# Inverted Hund rule in a model fulleride ion

**The question.** A model of the anion in K₃C₆₀ holds $n=$ 3 electrons in a $t_{1u}$ shell coupled to one $h_g$ vibration. How do its term order and pair energy respond to heavier atoms, a stiffer mode, weaker coupling, the loss of an electron, or frozen nuclei?

**On the Hamiltonian.** Treat the three orbitals as a p shell with orbital angular momentum $L$ and spin $S$. The ion is isolated, the mode harmonic and the coupling linear:

$$H=\sum_{m=1}^{5}\left(\frac{p_m^2}{2M}+\frac{Kq_m^2}{2}+Fq_mT_m\right)-J\left[2S(S+1)+\tfrac12L(L+1)\right].$$

Here $T_m=\sum_{ij\sigma}c^\dagger_{i\sigma}(\tau_m)_{ij}c_{j\sigma}$, and the $\tau_m$ are the five real Gell-Mann matrices, with $\mathrm{tr}\,\tau_m\tau_{m'}=2\delta_{mm'}$. The exchange $J>0$ favours high spin. The charging energy, a function of $n$ alone, is omitted. We keep second order in $F$ and first order in $J$, on the premises $F^2/K\ll\hbar\omega$ and $J\ll\hbar\omega$, where $\omega=\sqrt{K/M}$.

**On the sum over intermediate states.** Acting on the vibrational ground state, $q_m$ creates one quantum, with squared matrix element $\hbar/2M\omega$. Every intermediate state costs $\hbar\omega$, so the electronic sum closes:

$$H^{(2)}=-\frac{F^2}{\hbar\omega}\,\frac{\hbar}{2M\omega}\sum_mT_m^2=-\frac{F^2}{2K}\sum_mT_m^2 .$$

**On where SU(3) enters.** The three imaginary Gell-Mann matrices generate the components of $\mathbf L$, up to sign. In the representation $(\lambda,\mu)$ the squares of all eight generators sum to $4C/3$, with $C=\lambda^2+\mu^2+\lambda\mu+3\lambda+3\mu$. Subtracting $L(L+1)$ leaves $\sum_mT_m^2$, which is $10/3$ for one electron. The gain $G$, meaning the lowering of the energy, is therefore

$$G=\frac{4C-3L(L+1)}{10}\,E_1,\qquad E_1=\frac{5}{3}\,\frac{F^2}{K}.$$

The Pauli principle fixes $(\lambda,\mu)$ from $n$ and $S$:

| $n$ | Term | $(\lambda,\mu)$ | $C$ | $G/E_1$ | Exchange energy$/J$ |
|---|---|---|---|---|---|
| 1 | $^2P$ | (1,0) | 4 | 1 | −5/2 |
| 2 | $^3P$ | (0,1) | 4 | 1 | −5 |
| 2 | $^1D$ | (2,0) | 10 | 11/5 | −3 |
| 2 | $^1S$ | (2,0) | 10 | 4 | 0 |
| 3 | $^4S$ | (0,0) | 0 | 0 | −15/2 |
| 3 | $^2D$ | (1,1) | 9 | 9/5 | −9/2 |
| 3 | $^2P$ | (1,1) | 9 | 3 | −5/2 |

Exchanging electrons and holes reverses $T_m$, so $n$ and $6-n$ have equal gains. The largest gains $G_n$ run 1:4:3:4:1 for $n=1,\dots,5$, and the empty and full shells gain nothing.

**On "inverted".** Add the exchange energy to $-G$. Measured from the high-spin term, $^1D$ and $^1S$ lie at $-2\Delta/5$ and $-\Delta$, while $^2D$ and $^2P$ lie at $-3\Delta/5$ and $-\Delta$, with

$$\Delta=3E_1-5J=5\left(F^2/K-J\right).$$

For $\Delta>0$ the whole Hund order is reversed.

**On the pair energy.** When two ions with $n$ electrons become low-spin ions with $n+1$ and $n-1$, the vibronic energy changes by

$$U_n=2G_n-G_{n+1}-G_{n-1}.$$

This is $-2E_1$, an attraction, for odd $n$, and $+4E_1$ for $n=2,4$. Charging and exchange contributions are not part of $U_n$.

**On the reference values.** Assume $M=$ 12 amu, $K=$ 1000 N/m, $F=$ 0.5 eV/Å and $J=$ 3 meV; all numbers below belong to this model. Then $\hbar\omega=$ 147 meV, and the small parameters are $F^2/K\hbar\omega=$ 0.027 and $J/\hbar\omega=$ 0.020. We find $E_1=$ 6.68 meV, $U_3=$ −13.4 meV and $\Delta=$ 5.03 meV, so the ground term is $^2P$. Each change starts from these values.

**Change 1: heavier atoms.** *Reasoning.* The squared matrix element and the denominator both scale as $M^{-1/2}$. Their ratio is fixed, so no gain should move at this order.

*Calculation.* At $M=$ 13 amu, $\hbar\omega$ falls by 3.9%, while $E_1$ remains 6.68 meV. Both $\Delta$ and $U_3$ are unchanged.

**Change 2: a stiffer mode.** *Reasoning.* Since $E_1\propto1/K$, the attraction weakens. With $J$ fixed, the fractional loss in $\Delta$ is $3E_1/\Delta=$ 3.98 times that in $E_1$.

*Calculation.* Multiplying $K$ by 1.1 lowers $E_1$ by 9.1% and brings $U_3$ to −12.1 meV. The splitting $\Delta$ falls by 36%, to 3.21 meV.

**Change 3: weaker coupling.** *Reasoning.* The gains scale as $F^2$, so $U_3$ keeps its sign. The splitting $\Delta$ changes sign at $F=\sqrt{JK}=$ 0.433 eV/Å, where all three terms meet.

*Calculation.* Multiplying $F$ by 0.8 gives 0.400 eV/Å and $\Delta=$ −2.18 meV. The ground term becomes $^4S$. The pair energy $U_3=$ −8.54 meV now refers to excited, low-spin terms.

A single crossing, at $F=$ 0.433 eV/Å, separates Hund's order on the left from the inverted order on the right. The curves show the three $n=3$ term energies, exchange energy minus $G$, against $F$ at $K=$ 1000 N/m and $J=$ 3 meV. The $^4S$ term gains nothing and stays flat, while both doublets fall as $F^2$, with $^2P$ starting highest and falling fastest.

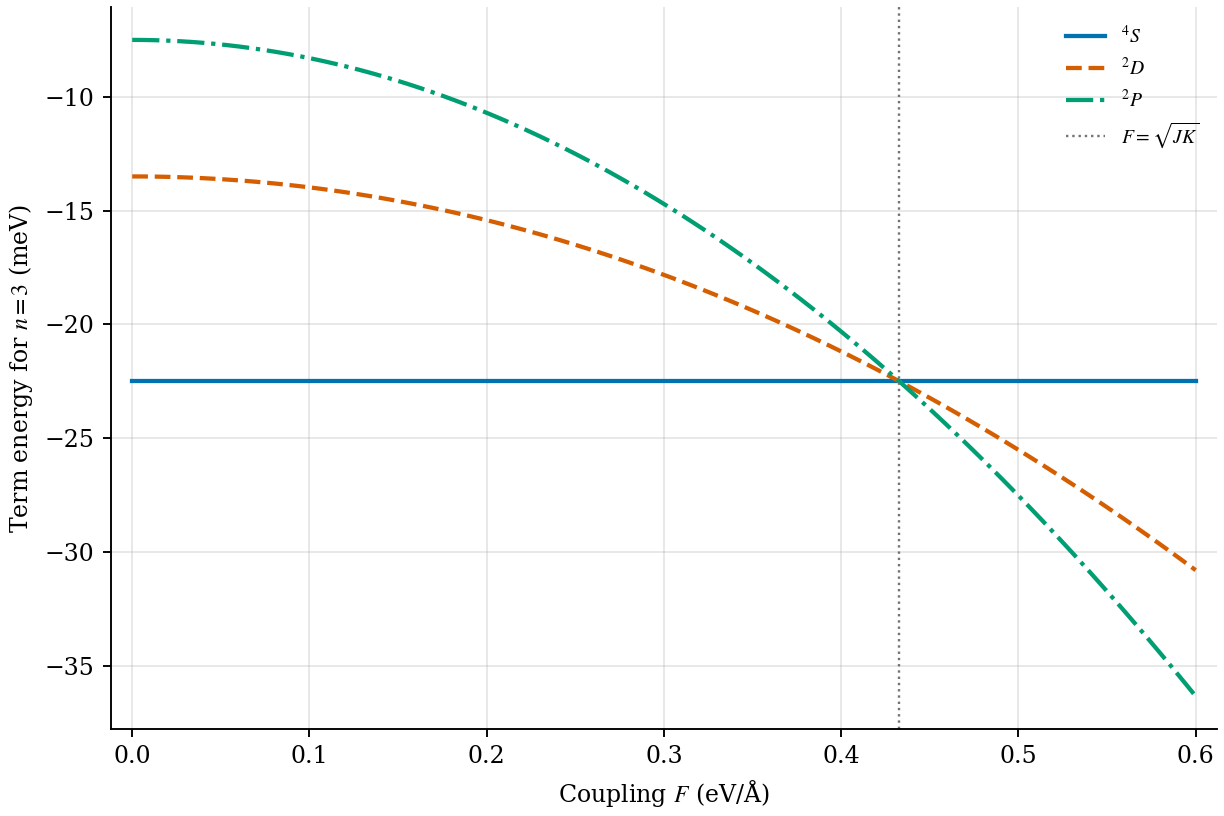

**Change 4: one electron fewer.** *Reasoning.* In going from $^2P$ to $^1S$, $C$ rises and $L$ falls, and both increase the gain. The new filling gains more than either neighbour, so disproportionation must cost vibronic energy.

*Calculation.* The gain rises from 20.0 to 26.7 meV. The pair energy reverses sign and doubles, to $U_2=$ 26.7 meV. The splitting $\Delta$ is unchanged.

**Change 5: frozen nuclei.** Drop the kinetic energy, treat the $q_m$ as classical variables and compare gains at $J=0$.

*Reasoning.* A static distortion couples to $\langle T_m\rangle$, whereas $H^{(2)}$ contains $\langle T_m^2\rangle$, which also includes the variance. The gain should fall.

*Calculation.* Minimising over $q_m$ gives $q_m=-F\langle T_m\rangle/K$ and

$$G^{\rm cl}=\frac{F^2}{2K}\sum_m\langle T_m\rangle^2=\frac{F^2}{K}\sum_{i=1}^{3}\left(n_i-\frac n3\right)^2,$$

where $0\le n_i\le2$ are the orbital occupations along the principal axes of the distortion. For $n=1,2,3$ this convex sum is largest at (1,0,0), (2,0,0) and (2,1,0), giving 1, 4 and 3 times $\tfrac23F^2/K$.

The ratios survive, but $E_1$ is $5/2$ times the classical gain of 2.67 meV, and $U_3$ shrinks in magnitude to −5.34 meV. This is consistent with Change 1: freezing the nuclei means $M\to\infty$ and $\hbar\omega\to0$, which violates the premise $F^2/K\ll\hbar\omega$ used there.